Dear colleague,

Two photocurrent gains, measured at the same bias on your AlGaN solar-blind avalanche photodiode, determine both ionisation coefficients of a uniform multiplication layer. With pure electron multiplication $M_n$, pure hole multiplication $M_p$ and layer width $W$,

$$\alpha=\frac{(M_n-1)\ln(M_n/M_p)}{W(M_n-M_p)},\qquad \beta=\frac{(M_p-1)\ln(M_n/M_p)}{W(M_n-M_p)} .$$

Here $\alpha$ and $\beta$ are the mean numbers of electron–hole pairs created per unit path by one electron and by one hole. A model with two cells is enough to show where each factor comes from.

## Conventions and premises

Let $x$ run from the p-side edge of the layer, $x=0$, to the n-side edge, $x=W$. Under reverse bias, electrons drift towards $+x$ and holes towards $-x$. In the electron run, light is absorbed wholly in the p-type region, so that primary electrons enter at $x=0$ and no primary holes enter. In the hole run, light is absorbed wholly in the n-type region, and primary holes enter at $x=W$. Each multiplication is the steady photocurrent, with dark current subtracted, divided by the primary photocurrent.

I assume a uniform field that is the same in both runs, no recombination in the layer, and ionisation that depends on the local field but not on a carrier's history. I take $M_n$ and $M_p$ to be finite, greater than 1 and unequal; the equal case follows as a limit.

## Two cells

Cut the layer at its middle. The two halves are identical because the field is uniform. Describe a half by two numbers:

- $a$, the mean number of pairs created in it after one electron enters;
- $b$, the mean number of pairs created in it after one hole enters.

Both numbers include all further ionisation inside that half. Every created pair sends one electron out to the right and one hole out to the left. An entering electron therefore yields $1+a$ electrons on the right and $a$ holes on the left. An entering hole yields $1+b$ holes on the left and $b$ electrons on the right.

Inject one electron at the left edge. Let $u$ electrons cross the middle to the right and $v$ holes cross it to the left, on average. No hole enters from the far right, so

$$u=(1+a)+bv,\qquad v=au .$$

Substitution gives $u=(1+a)/(1-ab)$. Each of these electrons yields $1+a$ electrons at the right edge. The mirror calculation for one hole injected at the right edge exchanges $a$ and $b$. Hence

$$M_n=\frac{(1+a)^2}{1-ab},\qquad M_p=\frac{(1+b)^2}{1-ab}.$$

The denominator is the feedback between the halves. An electron in the right half sends back $a$ holes, which release $ab$ new electrons from the left half. The sum $1+ab+(ab)^2+\dots$ converges for $ab<1$, and this is the condition for finite gain.

## What the two gains reveal

Subtract 1 from each gain:

$$M_n-1=\frac{a(2+a+b)}{1-ab},\qquad M_p-1=\frac{b(2+a+b)}{1-ab}.$$

Two relations follow, and the feedback denominator has dropped out of both:

$$\frac{M_p-1}{M_n-1}=\frac ba,\qquad \frac{M_n}{M_p}=\left(\frac{1+a}{1+b}\right)^2 .$$

The first says that the ratio of excess gains is the same for a half as for the whole layer. The second says that the logarithm of the gain ratio is shared equally between the halves.

Now apply the formula for $\alpha$ to one half, whose own gains are $1+a$ and $1+b$ and whose width is $W/2$:

$$\frac{a\,\ln[(1+a)/(1+b)]}{(W/2)(a-b)}
=\frac{M_n-1}{M_n-M_p}\;\frac{\tfrac12\ln(M_n/M_p)}{W/2}.$$

The factors of one half cancel, and the value for the whole layer returns. The same holds for $\beta$. The two-cell model thus reproduces the general formula exactly, at any gain for which $ab<1$.

## From a half to a coefficient

It remains to show that this invariant value is the pair creation per unit path. Write $\kappa=(M_p-1)/(M_n-1)$. Halve the layer repeatedly until it has $N=2^m$ cells of width $w=W/N$, and let $a_N$ and $b_N$ be the pair numbers of one cell. The two relations apply at each halving, so

$$b_N=\kappa a_N,\qquad \frac{1+a_N}{1+b_N}=r_N,\qquad r_N=\left(\frac{M_n}{M_p}\right)^{1/N}.$$

Eliminating $b_N$ gives the closed form

$$a_N=\frac{r_N-1}{1-\kappa r_N}.$$

In a sufficiently thin cell, ionisation by secondary carriers is of second order in $w$. The coefficient $\alpha$ is therefore the limit of $a_N/w$. As $N$ grows, $r_N\to1$ and $N(r_N-1)\to\ln(M_n/M_p)$, so

$$\alpha=\lim_{N\to\infty}\frac{a_N}{w}=\frac{\ln(M_n/M_p)}{W(1-\kappa)} .$$

Since $1-\kappa=(M_n-M_p)/(M_n-1)$, this is the formula at the head of the letter. Multiplication by $\kappa$ gives $\beta$.

## Numbers for a model diode

Take a model diode with a multiplication layer of 150 nm and made-up readings $M_n=$ 5 and $M_p=$ 12. These are illustrative inputs, so the coefficients below belong to the model and not to a particular AlGaN alloy.

The ratio of excess gains is $\kappa=$ 2.75. For the two halves, the closed form gives $a=$ 0.457 and $b=$ 1.26, hence $ab=$ 0.575. Without feedback, two successive halves would give an electron gain of $(1+a)^2=$ 2.12. The feedback factor $1/(1-ab)=$ 2.35 raises this to the reading of 5.

The formula gives

- $\alpha=$ 3.34 × 10⁴ cm⁻¹;
- $\beta=$ 9.17 × 10⁴ cm⁻¹.

The table compares the plain quotient $a_N/w$ with the formula applied to the gains of a single cell.

| Cells $N$ | $a_N$ | $b_N$ | $a_N/w$ (cm⁻¹) | Formula for $\alpha$ (cm⁻¹) |
|---|---|---|---|---|
| 1 | 4 | 11 | 2.67 × 10⁵ | 3.34 × 10⁴ |
| 2 | 0.457 | 1.26 | 6.10 × 10⁴ | 3.34 × 10⁴ |
| 4 | 0.163 | 0.447 | 4.33 × 10⁴ | 3.34 × 10⁴ |
| 8 | 0.0708 | 0.195 | 3.77 × 10⁴ | 3.34 × 10⁴ |

The plain quotient falls from row to row and stays above $\alpha$, because it also counts pairs made by secondary carriers. The formula removes that contribution at every cell size.

## Comparison with the continuous layer

Let $n(x)$ and $p(x)$ be the electron and hole particle fluxes, both counted positive along their own drift directions. The continuous model is

$$\frac{dn}{dx}=\alpha n+\beta p,\qquad \frac{dp}{dx}=-(\alpha n+\beta p).$$

The sum $n+p$ is constant. For one injected electron, $n(0)=1$ and $p(W)=0$, so $n+p=M_n$. With $\delta=\alpha-\beta$, the first equation becomes $dn/dx=\delta n+\beta M_n$. Integrating it and setting $n(W)=M_n$ gives

$$M_n=e^{\delta W}+\frac{\beta M_n}{\delta}\left(e^{\delta W}-1\right)
\quad\Rightarrow\quad M_n=\frac{\delta}{\alpha e^{-\delta W}-\beta}.$$

For one injected hole, $n(0)=0$, $p(W)=1$ and $n+p=M_p$. The same integration, now with $n(W)=M_p-1$, gives

$$M_p=\frac{\delta e^{-\delta W}}{\alpha e^{-\delta W}-\beta}.$$

To compare this with the two cells, apply both results to a layer of width $W/2$. With $q=e^{-\delta W/2}$,

$$1+a=\frac{\delta}{\alpha q-\beta},\qquad 1+b=\frac{\delta q}{\alpha q-\beta},\qquad
1-ab=\frac{\delta(\alpha q^2-\beta)}{(\alpha q-\beta)^2}.$$

Inserted into the two-cell gain, these give $M_n=\delta/(\alpha q^2-\beta)$. Because $q^2=e^{-\delta W}$, this is the continuous result for the full width. The cut in the middle has introduced no discretisation error.

The breakdown conditions also agree: $ab=1$ in the two-cell model means $\alpha e^{-\delta W}=\beta$ in the continuous one. At fixed field, the gains therefore diverge when the layer width reaches

$$W_b=\frac{\ln(\alpha/\beta)}{\alpha-\beta}
=W\,\frac{\ln[(M_n-1)/(M_p-1)]}{\ln(M_n/M_p)} .$$

For the model diode, $W_b=$ 173 nm.

The gain is plotted on a logarithmic scale against the layer width, with the coefficients held at the model diode's $\alpha=$ 3.34 × 10⁴ cm⁻¹ and $\beta=$ 9.17 × 10⁴ cm⁻¹; vertical lines mark its width $W=$ 150 nm and the breakdown width $W_b$. Both $M_n$ and $M_p$ turn steeply upwards as the width approaches $W_b$, whereas $(1+a)^2$, the electron gain without feedback between the halves, rises only slowly.

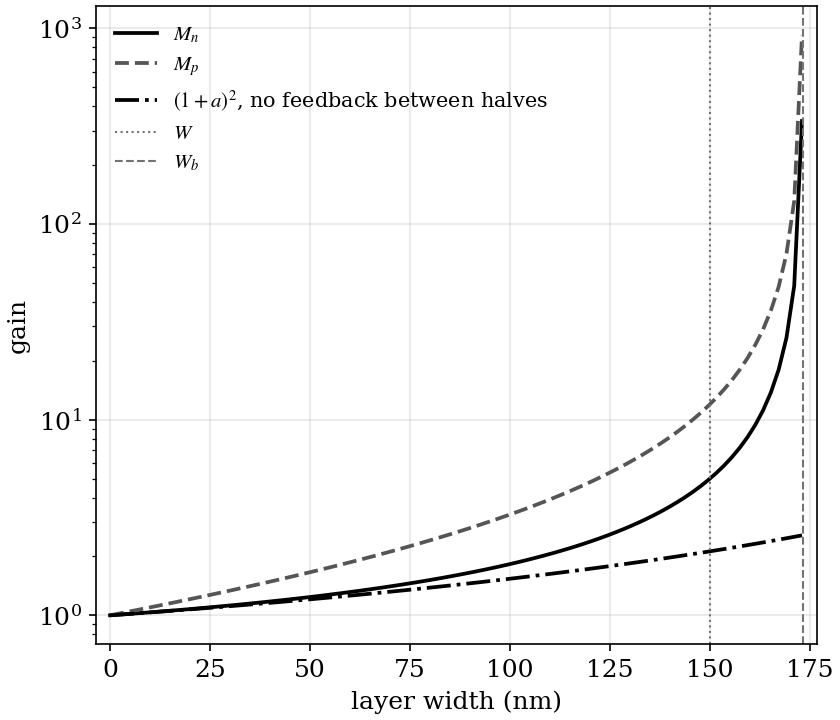

## Equal gains

If $M_n$ and $M_p$ approach a common value $M$, then $\ln(M_n/M_p)/(M_n-M_p)\to1/M$, and

$$\alpha=\beta=\frac{M-1}{MW}.$$

The two-cell model agrees. With $a=b$ it gives $M=(1+a)/(1-a)$, hence $(M-1)/M=2a/(1+a)$. This is twice the value of $(M-1)/M$ for one half, whose gain is $1+a$, so division by the width again gives the same coefficient.

## Two consequences for your measurement

First, the ratio $\beta/\alpha=(M_p-1)/(M_n-1)$ does not contain $W$. An error in the layer width rescales both coefficients by the same factor and leaves their ratio unchanged.

Second, purity of injection enters through a simple average. Suppose that a fraction $f$ of the primary carriers in the electron run are in fact holes entering at $x=W$. The fluxes add linearly, so the apparent electron gain is

$$M_n'=(1-f)M_n+fM_p .$$

With an assumed $f$ of 5 percent and an uncontaminated hole run, the model diode would read $M_n'=$ 5.35. Putting this reading into the formulas changes the extracted $\alpha$ by 5.6 percent and the extracted $\beta$ by −2.9 percent. For these readings, hole contamination of the electron run makes the two coefficients look more alike than they are.